SPIN CORRELATIONS OF THE PROJECTED FERMI SEA IN ONE DIMENSION

Conventions. A ring has N = 2M sites x = 0, 1, …, N−1 with lattice spacing 1 and M odd. It holds M up-spin and M down-spin electrons, so the filling is n = 1. The one-particle band is −2t cos k with t > 0 and periodic boundary conditions. Spins are in units of ħ, and S^z_x = (n_x↑ − n_x↓)/2. The Fermi sea |FS⟩ fills k = 2πl/N with |l| ≤ (M−1)/2 for each spin. The fully projected state (Gutzwiller parameter g = 0) is

|Ψ⟩ = Π_x (1 − n_x↑ n_x↓) |FS⟩.

Averages ⟨…⟩ are taken in |Ψ⟩ and divided by its norm. Site x has the angle θ_x = 2πx/N and the phase z_x = exp(iθ_x). The sine integral is Si(y) = ∫₀^y (sin t)/t dt. The quantity sought is C_j = ⟨S^z_0 S^z_j⟩.

PROBLEM 1. The weight of a spin configuration

Let A = {x₁, …, x_M} be the set of sites with a down spin. Show that the probability of A is proportional to

W = Π_{a<b} |z_a − z_b|⁴, with a, b running over A.

Solution. At n = 1 and without double occupancy, every site carries one electron, so the up spins occupy the complement A′ of A. The amplitude is, up to sign, a product of two determinants of plane waves, one for A and one for A′. The exponents l are consecutive integers, so each determinant is a Vandermonde determinant times a phase. Its modulus is V(A) = Π_{a<b}|z_a − z_b|, and likewise V(A′).

The two moduli are proportional. For a fixed site a,

Π_{b≠a} |z_a − z_b| = |d(z^N − 1)/dz| at z = z_a, which equals N.

Taking the product over all a in A counts pairs inside A twice and pairs between A and A′ once:

N^M = V(A)² X, where X = Π_{a∈A, b∈A′} |z_a − z_b|.

The product over all pairs of the ring, K = V(A) V(A′) X, does not depend on A. Hence V(A′) = K V(A)/N^M. The probability is proportional to V(A)² V(A′)², and therefore to V(A)⁴ = W.

PROBLEM 2. The weight as one determinant

Let m run over the 2M half-integers −(M−½), …, M−½. Show that the 2M × 2M determinant D, whose row m contains for each particle a the two entries exp(imθ_a) and im exp(imθ_a), equals i^M W.

Solution. For 2M angles φ₁, …, φ_2M the Vandermonde formula gives

det[exp(imφ_r)] = Π_{r<s} 2i sin((φ_s − φ_r)/2).

The phases cancel because the exponents are symmetric about zero. Now let the angles approach each other in pairs, θ_a and θ_a + ε. Subtract the first column of each pair from the second, divide by ε, and let ε → 0. The left side becomes D.

On the right, each pair gives 2i sin(ε/2)/ε → i. Two different particles a and b give four equal factors, whose product is

[2i sin((θ_b − θ_a)/2)]⁴ = 16 sin⁴((θ_b − θ_a)/2) = |z_a − z_b|⁴.

Together these factors are i^M W.

PROBLEM 3. The norm

Sum W over all positions and show that

Z = Σ_{x₁…x_M} W = N^M M! · 1·3·5⋯(2M−1).

Solution. Coinciding positions have W = 0, so each x_a may run over all N sites. Expand D in 2 × 2 minors, one for each particle. A particle that receives the rows m and m′, in this order, contributes

exp(imθ) im′ exp(im′θ) − exp(im′θ) im exp(imθ) = i(m′ − m) exp(i(m + m′)θ).

Since m ≠ m′, the integer m + m′ satisfies |m + m′| ≤ 2M − 2 < N. The sum over the sites therefore vanishes unless m′ = −m, and then it gives N.

Thus every particle receives a pair (−m, m) with m > 0 and contributes 2imN. Reordering the rows from ascending order into such pairs moves each positive m past an even number of rows, so no sign appears. Exchanging whole pairs gives no sign either. The M pairs can be distributed in M! ways, and division by i^M leaves Z = N^M M! Π_{m>0} 2m. The numbers 2m are 1, 3, …, 2M−1.

PROBLEM 4. Two fixed down spins

Let n_x = n_x↓. For j = 1, …, N−1 and θ = 2πj/N show that

⟨n_0 n_j⟩ = (1/N²) Σ_{p>q>0} F_pq/(4pq),

F_pq = 8pq + 2(p−q)² cos((p+q)θ) − 2(p+q)² cos((p−q)θ),

where p and q are half-integers up to M−½.

Solution. Fix particles 1 and 2 at sites j and 0, and sum over the other M−2. By Problem 3 these receive pairs (−m, m). Four rows −p, p, −q, q remain for particles 1 and 2. Their 4 × 4 determinant has six terms, grouped by the rows that go to particle 1:

• rows (−p, p) or (−q, q): together 2·(2ip)(2iq) = −8pq;
• rows (−p, −q) or (p, q), with Laplace sign −: together −2(p−q)² cos((p+q)θ);
• rows (−p, q) or (p, −q), with Laplace sign +: together +2(p+q)² cos((p−q)θ).

The sum is −F_pq. The other particles contribute N^{M−2} (M−2)! i^{M−2} Π_{m≠p,q} 2m. Division by i^M turns −F_pq into +F_pq.

The particles are labelled, so there are M(M−1) ways to choose which of them sit at j and 0. Hence ⟨n_0 n_j⟩ is M(M−1) times the partial sum, divided by Z. The factorials cancel, N^{M−2}/N^M = 1/N², and the missing factors 2p·2q give the denominator 4pq.

PROBLEM 5. The correlation function of the finite ring

(a) Show that for j = 1, …, N−1

C_j = (−1)^j / [4N sin(πj/N)] · Σ_{q>0} sin(2πqj/N)/q, with q = ½, 3/2, …, M−½.

(b) Evaluate ⟨S_0·S_1⟩ for N = 6 and compare it with the ground-state energy per site of the Heisenberg ring H = J Σ_x S_x·S_{x+1}, J > 0.

Solution. (a) F_pq is symmetric in p and q, and F_pp = 8p² − 8p² = 0. The sum over p > q is therefore half the sum over all positive p and q. Expanding the squares and using the addition theorems gives

F_pq/(4pq) = 2 − (p/q + q/p) sin pθ sin qθ − 2 cos pθ cos qθ.

The double sum now factorises:

⟨n_0 n_j⟩ = (1/N²)[M² − P Q − R²],

P = Σ_{p>0} p sin pθ, Q = Σ_{q>0} sin(qθ)/q, R = Σ_{p>0} cos pθ.

The geometric series gives R = sin(Mθ)/(2 sin(θ/2)). On the lattice Mθ = πj, so R = 0. Differentiation gives

P = −dR/dθ = −M(−1)^j/(2 sin(πj/N)).

With M = N/2 this yields

⟨n_0 n_j⟩ = 1/4 + (−1)^j Q/[4N sin(πj/N)].

Each site has one electron, so S^z_x = ½ − n_x. Translation invariance gives ⟨n_x⟩ = ½, and hence C_j = ⟨n_0 n_j⟩ − 1/4. This is the stated formula.

(b) For N = 6 and j = 1, the sines at q = ½, 3/2, 5/2 are ½, 1, ½. Therefore

C_1 = −(1/12)(1 + 2/3 + 1/5) = −7/45.

|FS⟩ is a closed-shell singlet, and the projector commutes with the total spin. |Ψ⟩ is thus a singlet, the three spin components have equal correlations, and

⟨S_0·S_1⟩ = 3C_1 = −7/15 = −0.46667.

Numerical diagonalisation of the six-site ring gives a ground-state energy per site of −0.46713 J. The projected state lies above it, as the variational principle requires.

PROBLEM 6. The infinite chain

Take N → ∞ at fixed j ≥ 1. Show that

C_j = (−1)^j Si(πj)/(4πj),

tabulate the first four values, and decide whether the state has staggered long-range order.

Solution. Put u = q/N. The points u have spacing 1/N and fill the interval from 0 to ½. The sum in Problem 5 is a midpoint sum of a function that is continuous on this interval once its limit at u = 0 is included:

Σ_q sin(2πqj/N)/q → ∫₀^{1/2} sin(2πju)/u du = Si(πj).

The prefactor follows from N sin(πj/N) → πj. The singlet property gives ⟨S_0·S_j⟩ = 3C_j.

j | Si(πj) | C_j | ⟨S_0·S_j⟩
1 | 1.8519 | −0.1474 | −0.4421
2 | 1.4182 | 0.05643 | 0.1693
3 | 1.6748 | −0.04442 | −0.1333
4 | 1.4922 | 0.02969 | 0.08906

Since Si(πj) → π/2 for j → ∞, the leading term at large distance is (−1)^j/(8j). The staggered correlation (−1)^j C_j tends to zero, so there is no staggered long-range order.

PROBLEM 7. The static structure factor

Define S(q) = Σ_j C_j exp(iqj), where j runs over all integers, C_{−j} = C_j, and q is now a wave number with |q| < π. Show that

S(q) = −(1/4) ln(1 − |q|/π).

Solution. For j ≥ 1, integration by parts gives

∫₀¹ (−ln y) cos(πjy) dy = ∫₀¹ sin(πjy)/(πjy) dy = Si(πj)/(πj).

The boundary term −ln y · sin(πjy)/(πj) vanishes at both ends. Multiply by (−1)^j/4, use (−1)^j cos(πjy) = cos(πj(1−y)), and substitute q = π(1−y):

C_j = (1/π) ∫₀^π [−(1/4) ln(1 − q/π)] cos(qj) dq.

For j = 0 the integral equals 1/4. This is C_0 = ⟨(S^z_0)²⟩, because every site carries a spin ½. All C_j are therefore the Fourier coefficients of the even function −(1/4) ln(1 − |q|/π). This function is integrable, and for |q| < π it is continuous with finite one-sided slopes, so its Fourier series converges to it there.

Two limits follow. For q → 0 the leading term is |q|/(4π), and S(0) = 0 agrees with a total spin of zero. For |q| → π the structure factor diverges logarithmically, in accordance with the tail (−1)^j/(8j) of C_j.

How far from q = 0 does the linear term describe the structure factor? The figure shows S(q) of the infinite chain at n = 1 and g = 0, together with |q|/(4π), for positive q up to just below π. The two curves merge at small q, but at q = π/2 the full result is already 1.39 times the linear term, and towards π it rises steeply while the linear term stays finite.

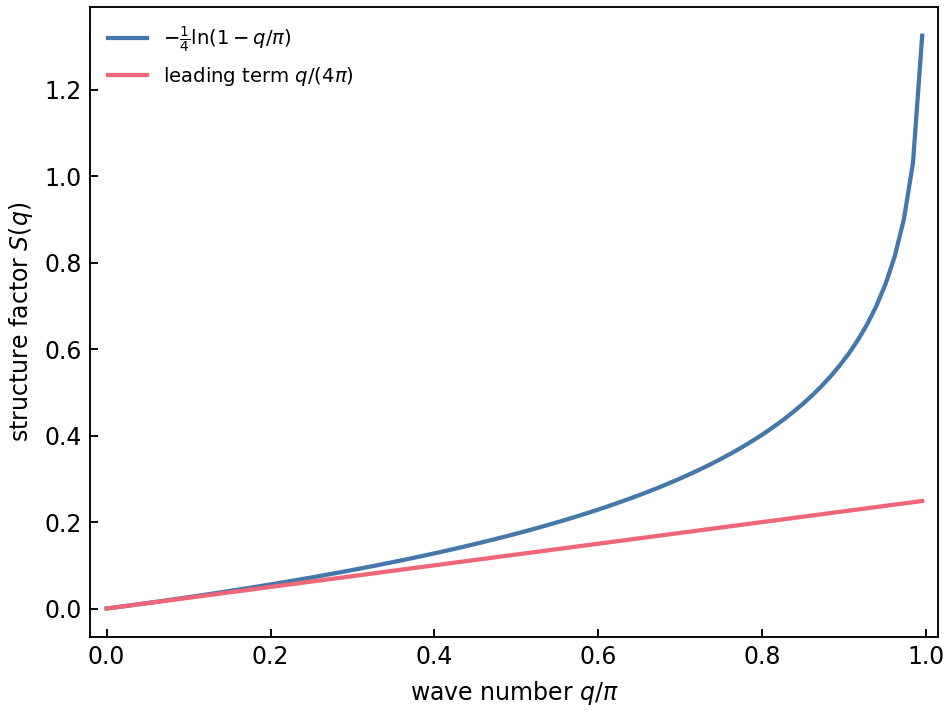

PROBLEM 8. Energy of a model copper–oxygen spin chain

Model the copper spins of a copper–oxygen chain by an infinite spin-½ chain H = J Σ_x S_x·S_{x+1} with the assumed exchange J = 0.24 eV.

(a) Find the energy per site of the projected Fermi sea and compare it with the Bethe-ansatz ground-state energy per site, e_B = J(1/4 − ln 2).
(b) The Néel product state has energy −J/4 per site. Which fraction of the energy gained by the ground state relative to the Néel state does the projected Fermi sea recover?
(c) Find the probability that two neighbouring spins form a singlet.

Solution. (a) There is one bond per site, so Problem 6 gives

e_G = 3J C_1 = −3J Si(π)/(4π).

In units of J this is −0.44212, and the Bethe value is −0.44315. With the assumed J,

e_G = −106.11 meV per site,
e_B = −106.36 meV per site,
e_G − e_B = 0.247 meV per site.

The difference is positive, as the variational principle requires, and amounts to 0.23 % of |e_B|. If the Hamiltonian is written with S_x·S_{x+1} − 1/4 instead, both energies shift by −J/4 and their difference stays the same.

(b) The recovered fraction is

f = (e_G + J/4)/(e_B + J/4) = 0.9947.

It does not depend on J, because J cancels.

(c) For two spins ½, S_0·S_1 equals −3/4 in the singlet and +1/4 in the triplet. The singlet probability is therefore P_s = 1/4 − ⟨S_0·S_1⟩. The projected Fermi sea gives

P_s = 1/4 + 3 Si(π)/(4π) = 0.6921.

In the ground state, ⟨S_0·S_1⟩ = e_B/J, so that P_s = ln 2 = 0.6931.

The energies in (a) are those of the model with the assumed J. The correlations behind them follow from one electron per site, full projection and the infinite-chain limit.